# Inversion progressions between a planar and a pyramidal state

## Premises

1. The Born–Oppenheimer approximation holds, and rotation is left out. The out-of-plane coordinate $q$ separates from the other vibrations, has a constant reduced mass $m$ and runs over the real line. Reflection in the plane of the planar geometry sends $q$ to $-q$.

2. The planar state has the potential $\tfrac12 m\omega_p^2q^2$. Its levels $|v\rangle$ have wavefunctions $\chi_v$ of parity $(-1)^v$. With $\ell_p=\sqrt{\hbar/m\omega_p}$ and $x=q/\ell_p$,
$$x|v\rangle=\sqrt{v/2}\,|v-1\rangle+\sqrt{(v+1)/2}\,|v+1\rangle. \tag{1}$$

3. The pyramidal state has a smooth, even potential $V(q)$ that rises without bound at large $|q|$. Its two minima have $V(\pm a)=0$ and $V''(\pm a)=m\omega^2$, and between them lies one maximum, the barrier $V(0)=B$. We write $\ell=\sqrt{\hbar/m\omega}$.

4. Vibrational wavefunctions are real and normalised. The strength of a line is the squared vibrational matrix element of the electronic transition dipole $\mu(q)$, without the frequency factors of the absorption and emission rates.

## Comments on the double well

### 1. Why every level carries a sign

Two bound solutions of the same energy have a constant Wronskian. It vanishes at infinity, so the solutions are proportional and no level is degenerate. Since $V$ is even, $\psi(-q)$ solves the same equation as $\psi(q)$, and therefore $\psi(-q)=\pm\psi(q)$.

By the oscillation theorem, successive levels have $0,1,2,\dots$ nodes. An odd function has a node at the origin and its other nodes in pairs. An even function has no node there, because $\psi(0)=\psi'(0)=0$ would make it vanish everywhere. The parities thus alternate, and the levels in ascending order are labelled $0^+,0^-,1^+,1^-,\dots$

### 2. What "left" and "right" mean

Call the lowest two wavefunctions $\psi_+$ and $\psi_-$, and choose both positive for $q>0$. Their energies $E_\pm$ define the splitting $\Delta=E_--E_+$ and the mean $\bar E=(E_++E_-)/2$. Define

$$R=\frac{\psi_++\psi_-}{\sqrt2},\qquad L=\frac{\psi_+-\psi_-}{\sqrt2},\qquad\text{so that}\qquad \psi_\pm=\frac{R\pm L}{\sqrt2}. \tag{2}$$

Because $\psi_+$ and $\psi_-$ are orthonormal, so are $R$ and $L$. Their parities give $L(q)=R(-q)$. Equation (2) is a definition and holds for any barrier height. The degree to which $R$ is confined to the right-hand well is measured by its weight on the other side,

$$w=\int_{-\infty}^0R^2\,dq.$$

### 3. Why the splitting is fixed at the top of the barrier

Each function obeys $\psi_\pm''=(2m/\hbar^2)(V-E_\pm)\psi_\pm$. Multiply each equation by the other function and subtract. The potential cancels:

$$\frac{d}{dq}\left(\psi_+\psi_-'-\psi_-\psi_+'\right)=-\frac{2m\Delta}{\hbar^2}\,\psi_+\psi_-.$$

Integrate from $0$ to $\infty$. The bracket vanishes at infinity and $\psi_-(0)=0$, so

$$\Delta\int_0^\infty\psi_+\psi_-\,dq=\frac{\hbar^2}{2m}\,\psi_+(0)\,\psi_-'(0).$$

Equation (2) gives $\psi_+(0)=\sqrt2R(0)$ and $\psi_-'(0)=\sqrt2R'(0)$. It also gives $\psi_+\psi_-=(R^2-L^2)/2$, whose integral over $q>0$ is $[(1-w)-w]/2$. Hence

$$\Delta=\frac{2\hbar^2}{m}\,\frac{R(0)\,R'(0)}{1-2w}. \tag{3}$$

The splitting follows from the value and slope of one localised function at the planar geometry, together with its weight $w$.

### 4. Where the exponential comes from

This comment and the next add a premise: the wells are deep, $B\gg\hbar\omega$ at a fixed shape of $V$, so that $a\gg\ell$. We work to leading semiclassical (WKB) order, in which $w$ is set to zero and both levels are given the energy $\bar E$.

Let $\pm b$ be the inner turning points, where $V=\bar E$. Between them define

$$\kappa(q)=\frac{|p|}{\hbar}=\frac{\sqrt{2m(V-\bar E)}}{\hbar},\qquad \theta=\int_{-b}^{b}\kappa\,dq.$$

Under the barrier the even and odd WKB solutions are $\kappa^{-1/2}$ times the hyperbolic cosine and sine of $\int_0^q\kappa\,dq'$. Both must join the same function in the right-hand well, so their coefficients are equal. Their sum is then a single exponential,

$$R(q)=\frac{C}{\sqrt{\kappa}}\exp\left(-\int_q^b\kappa\,dq'\right), \tag{4}$$

with a constant $C$ still to be found. Since $\kappa$ is even, $\kappa'(0)=0$ and $R'(0)=\kappa(0)R(0)$. The exponent at $q=0$ is $-\theta/2$. Therefore $R(0)R'(0)=C^2e^{-\theta}$, and (3) becomes

$$\Delta=\frac{2\hbar^2C^2}{m}\,e^{-\theta}. \tag{5}$$

Each of the two factors $R(0)$ and $R'(0)$ supplies half of the barrier integral, which is why $\theta$ appears once in the exponent.

### 5. Which prefactor belongs to which doublet

The steps leading to (5) apply to any doublet with $\theta\gg1$. Suppose first that the function has many nodes in each well. The linear-turning-point connection formula continues (4) into the well as $2Ck^{-1/2}$ times a cosine, where $\hbar k$ is the classical momentum. Replacing the squared cosine by its mean $1/2$ gives the normalisation $2C^2\int dq/k=1$.

The integral runs once across the well. It equals $\hbar/m$ times the half period $\pi/\omega_{\rm cl}$, where $\omega_{\rm cl}$ is the classical angular frequency at that energy. Thus $C^2=m\omega_{\rm cl}/2\pi\hbar$, and

$$\Delta=\frac{\hbar\omega_{\rm cl}}{\pi}\,e^{-\theta}. \tag{6}$$

The lowest state of a well has no oscillations to average, so its $C$ must be found by matching to the oscillator ground state. Put $y=(a-q)/\ell$. Near the minimum,

$$R=(\pi\ell^2)^{-1/4}e^{-y^2/2},\qquad \bar E=\tfrac12\hbar\omega,\qquad \kappa=\frac{\sqrt{y^2-1}}{\ell}.$$

The turning point is at $y=1$. At a fixed $y\gg1$, in the limit $a/\ell\to\infty$, both this Gaussian and (4) apply, and the integral in (4) is

$$\int_1^y\sqrt{y'^2-1}\,dy'=\tfrac12\left[y\sqrt{y^2-1}-\operatorname{arcosh}y\right]\simeq\frac{y^2}{2}-\frac14-\frac12\ln 2y.$$

With $\kappa^{-1/2}\simeq\sqrt{\ell/y}$, equation (4) becomes $C\sqrt{2\ell}\,e^{1/4}e^{-y^2/2}$. The powers of $y$ have cancelled, so it can be equated to the Gaussian. This gives $C^2=1/(2\ell^2\sqrt{\pi e})$, and (5) yields

$$\Delta=\frac{\hbar\omega}{\sqrt{\pi e}}\,e^{-\theta}=\sqrt{\frac{\pi}{e}}\;\frac{\hbar\omega}{\pi}\exp\left(-\frac1\hbar\int_{-b}^{b}|p|\,dq\right). \tag{7}$$

For the lowest doublet the form (6) is thus multiplied by $\sqrt{\pi/e}$, which is 1.075.

## Comments on the intensities

### 6. Why each member of the doublet misses every second level

Substitute $q\to-q$ in the overlap of $\chi_v$ with $L$:

$$\langle v|L\rangle=\int\chi_v(q)R(-q)\,dq=\int\chi_v(-q)R(q)\,dq=(-1)^v\langle v|R\rangle.$$

Equation (2) then gives

$$\langle v|0^\pm\rangle=\frac{1\pm(-1)^v}{\sqrt2}\,\langle v|R\rangle. \tag{8}$$

The amplitudes from the two wells either add or cancel. The level $0^+$ overlaps only even $v$, and $0^-$ only odd $v$. With $P_v=\langle v|R\rangle^2$, the surviving Franck–Condon factors are

$$\langle v|0^+\rangle^2=2P_v\quad(v\text{ even}),\qquad \langle v|0^-\rangle^2=2P_v\quad(v\text{ odd}). \tag{9}$$

Both progressions sample one envelope $P_v$, that of the single function $R$. Completeness of the $|v\rangle$ makes each progression sum to 1, so the even and the odd $P_v$ each sum to $1/2$. The deep-well premise has not entered (8) or (9).

### 7. In what sense the envelope is near to Poisson's

To obtain a formula for the envelope, model each well by its harmonic ground state. With $r=\omega/\omega_p$ and $d=a/\ell_p$, these states, normalised in $x$, are

$$g_{R,L}=(r/\pi)^{1/4}e^{-r(x\mp d)^2/2}.$$

They have the overlap $s=e^{-rd^2}$, so the normalised combinations are $(g_R\pm g_L)/\sqrt{2(1\pm s)}$. Write $c_v=\langle v|g_R\rangle$. The argument of comment 6 gives, for $v$ of the allowed parity,

$$\langle v|0^\pm\rangle^2=\frac{2c_v^2}{1\pm s}. \tag{10}$$

For $s\to0$ this is (9) with $P_v=c_v^2$.

All the $c_v$ follow from the generating function of the oscillator,

$$\sum_v\chi_v(x)\frac{t^v}{\sqrt{v!}}=\pi^{-1/4}\exp\left(-\frac{x^2}{2}+\sqrt2\,xt-\frac{t^2}{2}\right).$$

Multiply by $g_R$, complete the square in $x$ and integrate:

$$\sum_vc_v\frac{t^v}{\sqrt{v!}}=c_0\,e^{\beta t+\gamma t^2/2},$$

$$c_0^2=\frac{2\sqrt r}{1+r}\exp\left(-\frac{rd^2}{1+r}\right),\qquad \beta=\frac{\sqrt2\,rd}{1+r},\qquad \gamma=\frac{1-r}{1+r}.$$

Differentiating with respect to $t$ multiplies the right side by $\beta+\gamma t$. Comparing powers of $t$ gives

$$\sqrt{v+1}\,c_{v+1}=\beta c_v+\gamma\sqrt v\,c_{v-1}. \tag{11}$$

For equal frequencies $\gamma=0$ and $\beta^2=d^2/2\equiv S$. The recurrence then gives the Poisson distribution $c_v^2=e^{-S}S^v/v!$. Since now $s=e^{-2S}$, equation (10) becomes

$$\langle v|0^+\rangle^2=\frac{S^v}{v!\cosh S}\quad(v\text{ even}),\qquad \langle v|0^-\rangle^2=\frac{S^v}{v!\sinh S}\quad(v\text{ odd}). \tag{12}$$

For unequal frequencies the departure from Poisson's form can be read from two moments. The number operator is $\hat v=\tfrac12(x^2-\partial_x^2-1)$. With $\xi=x-d$,

$$\hat v\,g_R=\tfrac12\left[(1-r^2)\xi^2+2d\xi+d^2+r-1\right]g_R.$$

Under the weight $g_R^2$ the variable $\xi$ is Gaussian with zero mean and variance $1/2r$. Its square has variance $1/2r^2$ and is uncorrelated with $\xi$. The distribution $c_v^2$ therefore has

$$\bar v=\frac{d^2}{2}+\frac{(1-r)^2}{4r},\qquad \operatorname{var}v=\frac{d^2}{2r}+\frac{(1-r^2)^2}{8r^2}.$$

A Poisson distribution has its variance equal to its mean. Here the ratio of the two tends to $1/r$ at large $d$. The Poisson envelope thus rests on three conditions: harmonic wells, $s\to0$ and $r\to1$.

### 8. Why the transition dipole is even or odd

Let the two electronic wavefunctions be non-degenerate, real and continuous along $q$. Reflecting the electronic coordinates turns a state at $q$ into the same state at $-q$, up to a sign. By continuity this sign is constant, and it equals the parity of the state at the planar geometry. Call the two parities $\eta_1$ and $\eta_2$.

A Cartesian component $\alpha$ of the dipole operator has parity $\eta_\alpha=+1$ if it lies in the plane and $-1$ if it is normal to it. Reflecting the integration variables in the electronic matrix element gives

$$\mu_\alpha(-q)=\eta\,\mu_\alpha(q),\qquad \eta=\eta_1\eta_2\eta_\alpha.$$

For a double-well level of parity $\epsilon=\pm1$, the integrand of $\langle n^\epsilon|\mu_\alpha|v\rangle$ has parity $\epsilon\,\eta\,(-1)^v$. The integral vanishes unless

$$\epsilon=\eta\,(-1)^v. \tag{13}$$

From here on we keep the leading term of each component about $q=0$. This is a constant $\mu_0$ for $\eta=+1$ (the Condon term) and $\mu'q$ for $\eta=-1$ (the Herzberg–Teller term, with $q$ as the inducing mode). Rule (13) gives the levels that can be reached:

| Dipole | From planar $v=0$ | From planar $v=1$ | From $0^+$ | From $0^-$ |
|---|---|---|---|---|
| $\mu_0$ | $n^+$ | $n^-$ | even $v$ | odd $v$ |
| $\mu'q$ | $n^-$ | $n^+$ | odd $v$ | even $v$ |

### 9. What an inducing mode does to the pattern

Start from the planar level $v=0$. Equation (1) gives $q|0\rangle=(\ell_p/\sqrt2)|1\rangle$, so the two kinds of line strength are

$$I(n^+)=\mu_0^2\,\langle n^+|0\rangle^2,\qquad I(n^-)=\frac{\mu'^2\ell_p^2}{2}\,\langle n^-|1\rangle^2. \tag{14}$$

By completeness the two progressions sum to $\mu_0^2$ and $\mu'^2\ell_p^2/2$. The induced progression has the same relative strengths as the Condon progression from $v=1$. Its first line ends on $0^-$ and, in absorption, lies $\Delta$ above the origin, which is the energy $h\nu_{00}$ of the transition between $v=0$ and $0^+$.

The restriction to $-$ levels requires the dipole to be odd in $q$ itself. Suppose that a different mode $Q$, harmonic and identical in both states, induces a dipole $\mu_QQ$. The matrix element from the vibrationless planar level then factorises as $\mu_Q\langle1_Q|Q|0_Q\rangle\langle n^\epsilon|0\rangle$. Its last factor is a Condon overlap. This progression reaches the $+$ levels and is displaced by one quantum of $Q$.

### 10. Why the two interleaved progressions are staggered

Let the pyramidal state be the upper one and let it emit through a Condon term. Lines to even $v$ start from $0^+$, and lines to odd $v$ start $\Delta$ higher:

$$h\nu_v=h\nu_{00}-v\hbar\omega_p+\tfrac12\left[1-(-1)^v\right]\Delta. \tag{15}$$

Successive intervals are alternately $\hbar\omega_p-\Delta$ and $\hbar\omega_p+\Delta$. If the pyramidal state is the lower one and absorbs, the last two terms of (15) change sign and the intervals are the same.

With populations $f_\pm$ in the doublet, the weighted strengths are $2f_\pm\mu_0^2P_v$. In thermal equilibrium $f_-/f_+=e^{-\Delta/k_BT}$. When $\Delta$ is small compared with both $k_BT$ and $\hbar\omega_p$, the lines therefore merge into one evenly spaced progression with the envelope $P_v$.

## Numerical illustration: a formaldehyde-like $S_1$ state

Take a model of H₂CO with a planar harmonic ground state and a pyramidal upper state $S_1$ of potential

$$V=B\left(q^2/a^2-1\right)^2.$$

Energies are quoted as wavenumbers. The assumed parameters are a barrier $B$ of 350 cm⁻¹, a well quantum $\hbar\omega$ of 700 cm⁻¹ and a ground-state quantum $\hbar\omega_p$ of 1200 cm⁻¹. All results below are those of this model.

**Polarisations.** Put the planar molecule in the $YZ$ plane with the C–O bond along $Z$. Assume that the ground state is even, and $S_1$ odd, under both mirrors $YZ$ and $XZ$. Bending along $q$ preserves the mirror $XZ$, which forces $\mu_X=\mu_Z=0$. The remaining component has $\eta=-1$, so $\mu_Y=\mu'q$ and the origin is forbidden. An in-plane mode $Q$ that is odd under $XZ$ allows $\mu_X=\mu_QQ$, which carries the Condon pattern as in comment 9.

**Levels.** The curvature $m\omega^2=8B/a^2$ gives $d^2=8B\hbar\omega_p/(\hbar\omega)^2$, so the mass drops out. Here $d$ is 2.62 and $r$ is 0.583. The upper-state Hamiltonian is

$$\frac{H}{\hbar\omega_p}=\hat v+\frac12-\frac{x^2}{2}+\frac{B}{\hbar\omega_p}\left(\frac{x^2}{d^2}-1\right)^2.$$

Its matrix elements follow from repeated use of (1). We diagonalise it in the lowest 60 states $|v\rangle$, so that the eigenvector components are the overlaps $\langle v|n^\pm\rangle$. The levels $0^+$ and $0^-$ lie 245.2 and 366.2 cm⁻¹ above the minima, and $\Delta$ is 121.1 cm⁻¹.

**Tunnelling formula.** With $u=q/a$ the barrier integral is

$$\theta=\frac{4B}{\hbar\omega}\int_{-u_b}^{u_b}\sqrt{(1-u^2)^2-\bar E/B}\;du,\qquad u_b^2=1-\sqrt{\bar E/B}.$$

The mean energy from the diagonalisation gives a $\theta$ of 0.285. Equation (7) then yields 180 cm⁻¹, which is 1.49 times the computed splitting. The level $0^-$ lies above the barrier, so the deep-well premise of (7) is not met. Raising $B/\hbar\omega$ to 1, 2 and 4, with the basis frequency set to $\omega$, brings this ratio down to 1.12, 1.04 and 1.02. With the prefactor $\hbar\omega/\pi$ the last ratio would be 0.947.

**Absorption from $v=0$.** The table gives the level energies above $0^+$ and the fractions of each progression according to (14).

| $n$ | $n^+$ energy (cm⁻¹) | Condon fraction $\langle n^+\vert0\rangle^2$ | $n^-$ energy (cm⁻¹) | Induced fraction $\langle n^-\vert1\rangle^2$ |
|---|---|---|---|---|
| 0 | 0 | 0.497 | 121.1 | 0.386 |
| 1 | 534.6 | 0.422 | 965.8 | 0.438 |
| 2 | 1483.2 | 0.071 | 2058.3 | 0.145 |
| 3 | 2683.9 | 0.009 | 3354.0 | 0.027 |

These four lines hold 99.9 percent of the Condon progression and 99.6 percent of the induced one. The $Y$-polarised spectrum consists of the $-$ levels and begins 121.1 cm⁻¹ above the forbidden origin.

**Emission from the lowest doublet.** The Franck–Condon factors $2P_v$ of (9) govern the $X$-polarised progression. They are compared here with the Gaussian pair of (10) and (11).

| $v$ | Emitting level | Diagonalisation | Gaussian pair |
|---|---|---|---|
| 0 | $0^+$ | 0.497 | 0.151 |
| 1 | $0^-$ | 0.386 | 0.293 |
| 2 | $0^+$ | 0.285 | 0.342 |
| 3 | $0^-$ | 0.347 | 0.343 |
| 4 | $0^+$ | 0.145 | 0.276 |
| 5 | $0^-$ | 0.183 | 0.216 |

At this low barrier the factor for $v=0$ is more than twice the Gaussian value, while the assignment of even $v$ to $0^+$ and odd $v$ to $0^-$ is the same in both columns, as (8) requires. By (15) the lines are spaced alternately by 1078.9 and 1321.1 cm⁻¹. For a doublet in equilibrium at 300 K, the odd members carry a population factor of 0.560 relative to the even ones.

The plot below shows the emission factors for $B$ = 350 cm⁻¹ and $r$ = 0.583, without population weights, together with $2P_v$ for a Poisson distribution that has the mean $\bar v$ = 3.50 of comment 7 and is drawn as a continuous curve. The Gaussian pair peaks in the same region as the Poisson envelope but is flatter, as expected for $r<1$. The factors from the diagonalisation are instead largest at $v=0$, so neither harmonic form describes the envelope at this low barrier.

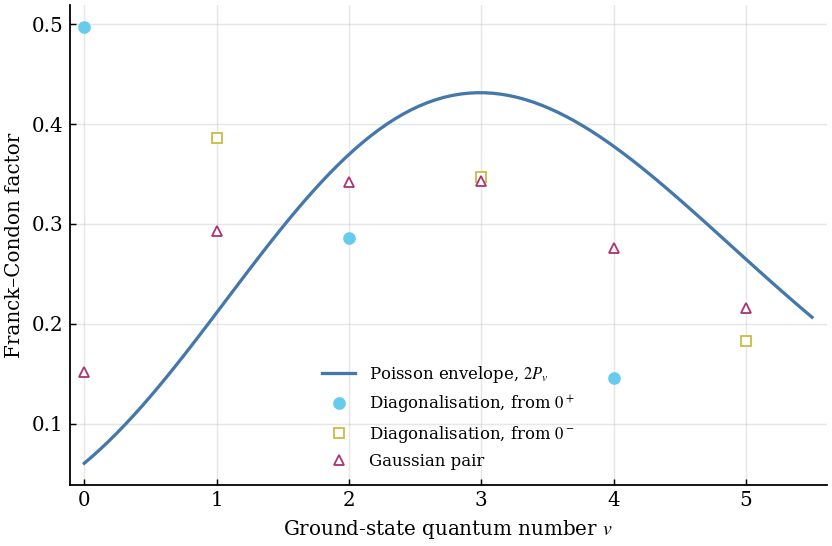

